Centre-to-edge radical depletion between wafers in a barrel asher

PROBLEM

A barrel asher holds a long row of parallel, coaxial wafers, each 150 mm in diameter and coated with carbon on both faces. Hydrogen atoms from a remote plasma reach the wafer edges and diffuse into the gaps between the wafers. Both surfaces that face a gap consume them. The task is to find how much slower the carbon is stripped at the wafer centre than at the edge.

Given conditions:
• Wafer radius: R = 75 mm
• Gap between facing surfaces: s = 5 mm
• Gas and wafer temperature: T = 500 K
• Gas pressure: p = 100 Pa
• Mass of a hydrogen atom: m = 1.008 amu
• Initial carbon thickness on each face: h = 100 nm

Assumed parameters of the model:
• Diffusion coefficient of hydrogen atoms in the gas at this T and p: D = 0.3 m²/s
• Probability that a hydrogen atom is lost when it strikes the carbon: γ = 0.001
• Hydrogen-atom density at the wafer edge: n(R) = 2 × 10²⁰ m⁻³
• Carbon atoms removed per hydrogen atom lost at the surface: Y = 0.1
• Carbon atoms per unit volume of film: N = 10²⁹ m⁻³

The loss probability γ covers both reaction with carbon and recombination on the surface. The yield Y converts this total loss into carbon removal.

Find:
(a) the radical density n(r) in the gap and its decay length L;
(b) the strip rate across the wafer, and the carbon left at the centre when the edge has just cleared;
(c) the gap that raises the centre-to-edge strip-rate ratio to 0.8;
(d) the ratio at the original gap if the wafer backs are inert.

Premises. The gas in the gap is at rest and has uniform temperature. Hydrogen atoms are neither created nor lost in the gas between the wafers. The parameters D, γ and Y are uniform, and the edge density is the same all around the wafer. The density is steady.

SOLUTION

Step 1. From loss probability to surface speed

Define the surface speed k by

J = k n,

where J is the net flux of hydrogen atoms into the surface (atoms per area and time) and n is their density beside it. The unit of k is therefore m/s.

The mean thermal speed of the atoms is

v = √(8 k_B T/(π m)) = 3240 m/s,

where k_B is the Boltzmann constant.

In the diffusion approximation, the directional distribution of the atoms is an isotropic part plus a part proportional to the cosine of the angle to the surface normal. Let u be this cosine, positive toward the surface, and write the speed-weighted distribution as a + b u. Integrating over all directions gives

n v = ∫ (a + b u) du = 2a, with u from −1 to 1,
J = ∫ (a + b u) u du = 2b/3, with u from −1 to 1.

The flux that strikes the surface comes from positive u:

J_in = ∫ (a + b u) u du = a/2 + b/3 = n v/4 + J/2, with u from 0 to 1.

A fraction γ of the striking atoms is lost, so J = γ J_in. Solving for J gives

J = [γ/(1 − γ/2)] (v/4) n,

and hence

k = γ v/[4 (1 − γ/2)] = 0.811 m/s.

Step 2. The balance across the gap

Let r be the distance from the common axis, and let z run across the gap from 0 to s. With no source or loss in the gas, steady diffusion obeys

D [(1/r) ∂/∂r (r ∂n/∂r) + ∂²n/∂z²] = 0.

The surfaces impose

D ∂n/∂z = k n at z = 0,
−D ∂n/∂z = k n at z = s.

Both conditions describe a flux out of the gas and into a wafer. Integrate the diffusion equation over z and divide by s. With n̄(r) for the density averaged across the gap,

D (1/r) d/dr (r dn̄/dr) = (k/s) [n(r,0) + n(r,s)].

The two terms on the right are the losses to the two surfaces. The thin-gap approximation replaces each surface density by the average n̄. Dropping the bar,

(1/r) d/dr (r dn/dr) = n/L², with L = √(D s/(2k)).

The factor 2 counts the two consuming surfaces. The units agree: (m²/s)(m)/(m/s) = m², whose square root is a length.

For the given gap,

L = √(D s/(2k)) = 30.4 mm,
R/L = 2.47.

Step 3. The radial profile

Look for a solution that is finite on the axis, as a series in even powers of r:

n = c₀ + c₁ r² + c₂ r⁴ + …

Applying the radial operator to c_j r^(2j) gives (2j)² c_j r^(2j−2). Matching powers in the differential equation yields

c_j = c_(j−1)/(4 j² L²).

Starting from c₀, this recursion gives

n(r) = c₀ Σ (r/2L)^(2j)/(j!)² = c₀ I₀(r/L), with j = 0, 1, 2, …

The sum is the modified Bessel function I₀. The second independent solution, K₀(r/L), diverges at r = 0 and would require a line source or sink on the axis. There is none, so its coefficient is zero.

The edge density fixes c₀, and the result for part (a) is

n(r)/n(R) = I₀(r/L)/I₀(R/L).

Every term after the first in the series for I₀ grows with r. The density therefore rises steadily from the centre to the edge.

Step 4. Strip rate and remaining carbon

The surface loses k n hydrogen atoms per area and time. Each lost atom removes Y carbon atoms, and a unit volume of film contains N carbon atoms. The film thickness therefore falls at the rate

w(r) = Y k n(r)/N.

At the edge,

w(R) = 0.162 nm/s.

Because Y, k and N are uniform, they cancel from the ratio of the rates. With I₀(0) = 1,

w(0)/w(R) = 1/I₀(R/L) = 0.312.

The edge density n(R) cancels too. A stronger radical supply at unchanged D and k speeds up stripping everywhere by the same factor and leaves the ratio as it was.

The edge clears first, after

t = h/w(R) = 617 s.

Until then carbon covers both surfaces everywhere, so the premise of a uniform k holds. The carbon left at radius r at that moment is

h_left(r) = h − w(r) t = h [1 − n(r)/n(R)].

Results for part (b):

Radius | n(r)/n(R) | Strip rate (nm/s) | Carbon left at edge clearing (nm)
0 | 0.312 | 0.0506 | 68.8
R/3 | 0.367 | 0.0595 | 63.3
2R/3 | 0.561 | 0.0910 | 43.9
R | 1 | 0.162 | 0

At edge clearing, 68.8 nm of carbon remains at the centre. Finding the further time to clear the centre would require the surface speed on the newly exposed material as an additional input.

Step 5. Check the radical budget

The number of atoms consumed per second in one gap must equal the number entering through its rim. Integrating over both surfaces gives

consumption = 2k ∫ n(r) 2πr dr = 4π k n(R) R L I₁(R/L)/I₀(R/L),

with r from 0 to R. Here I₁ is the derivative of I₀ with respect to its argument, and the integral follows from d[x I₁(x)]/dx = x I₀(x).

The diffusive inflow through the rim, whose area is 2πR s, is

inflow = 2πR s D (dn/dr at R) = 2πR s D [n(R)/L] I₁(R/L)/I₀(R/L).

The two expressions agree because s D/L = 2k L. Their numerical values are 3.54 × 10¹⁸ and 3.54 × 10¹⁸ atoms per second.

Dividing the consumption by the value for a gap filled uniformly at the edge density, 2k n(R) πR², gives the area-averaged strip rate relative to the edge:

w_mean/w(R) = 2 (L/R) I₁(R/L)/I₀(R/L) = 0.617.

Step 6. Check the thin-gap approximation

The diffusion equation also has a solution that keeps the variation across the gap:

n(r,z) = C I₀(q r) cos[q (z − s/2)].

The radial part contributes +q² n and the transverse part −q² n, so their sum vanishes. Both surface conditions reduce to

D q sin(q s/2) = k cos(q s/2).

With x = q s/2, this becomes

x tan x = k s/(2D) = 0.00675.

For small x, x tan x approaches x². Then q² approaches 2k/(D s), which is 1/L². The thin-gap result therefore belongs to the limit of small k s/(2D).

Solving for x without that limit gives a centre-to-edge ratio of

1/I₀(q R) = 0.3127,

compared with 0.3120 from the thin-gap formula. The relative difference is 0.21 percent. This comparison applies to an edge supply with the same cosine profile across the gap. In that profile the density at the surfaces is 0.34 percent below the density at mid-gap.

Two further premises can be checked with the data:

• Diffusion across the gap. The kinetic relation D = λ v/3 defines a transport mean free path λ = 3D/v = 0.278 mm. This is less than a tenth of the gap.

• Steady density. Restoring the time derivative to the thin-gap equation adds a uniform loss rate 2k/s to the diffusive decay of any disturbance. Disturbances with a fixed edge density therefore decay at least as fast as exp(−2kt/s), with a time constant of at most s/(2k) = 0.00308 s. This is less than a thousandth of the edge-clearing time.

Step 7. Choose a gap for better uniformity

For part (c), keep D, k, R and n(R) unchanged. The required ratio is ρ = 0.8, so the argument X = R/L must satisfy

I₀(X) = 1/ρ.

The positive root is X = 0.971. Since L² = D s/(2k), the new gap is

s_new = 2k R²/(D X²) = 32.2 mm.

This is 6.45 times the original gap.

A bound that needs no Bessel function checks the size of this answer. All terms of the series for I₀ are positive, so I₀(X) ≥ 1 + X²/4. With X² = 2k R²/(D s), the ratio obeys

w(0)/w(R) ≤ 1/[1 + k R²/(2D s)].

Reaching ρ therefore requires

s ≥ ρ k R²/[2D (1 − ρ)] = 30.4 mm.

The calculated gap satisfies this bound. Repeating the check of Step 6 at the new gap gives a ratio of 0.8024 when the variation across the gap is kept, compared with the target of 0.8.

Step 8. Inert wafer backs

For part (d), each gap has one consuming surface and one inert surface. The loss term in Step 2 is then k n/s instead of 2k n/s, so

L_one = √(D s/k) = √2 L = 43.0 mm.

The centre-to-edge ratio becomes

w(0)/w(R) = 1/I₀(R/L_one) = 0.522.

A mirror argument confirms the factor. No flux crosses an inert surface, so it acts like the midplane of a symmetric gap. A gap s with one inert surface therefore has the same profile as half of a gap 2s with two consuming surfaces. Substituting 2s for s in L = √(D s/(2k)) gives √(D s/k).

Compared with two consuming surfaces, one consuming surface gives a higher centre-to-edge strip-rate ratio at every gap s plotted, with R = 75 mm, D = 0.3 m²/s and k = 0.811 m/s held fixed. Both curves rise as the gap widens, and the curve for one consuming surface reaches the target ratio of 0.8 at half the gap that two consuming surfaces need.

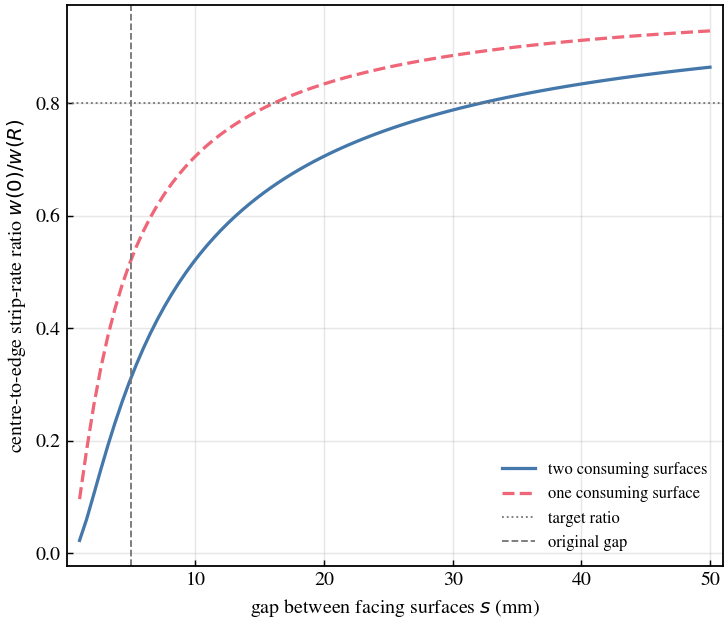

ANSWERS

(a) n(r)/n(R) = I₀(r/L)/I₀(R/L), with L = √(D s/(2k)) = 30.4 mm.

(b) The centre strips at 0.312 of the edge rate. When the edge clears after 617 s, 68.8 nm of carbon remains at the centre.

(c) A centre-to-edge ratio of 0.8 requires a gap of 32.2 mm.

(d) With inert backs and the original gap, the ratio is 0.522.

These numbers belong to the model with the assumed parameters. Within the thin-gap model with two consuming surfaces, the ratio depends on the single group k R²/(D s). Doubling the surface speed has the same effect on uniformity as halving the gap.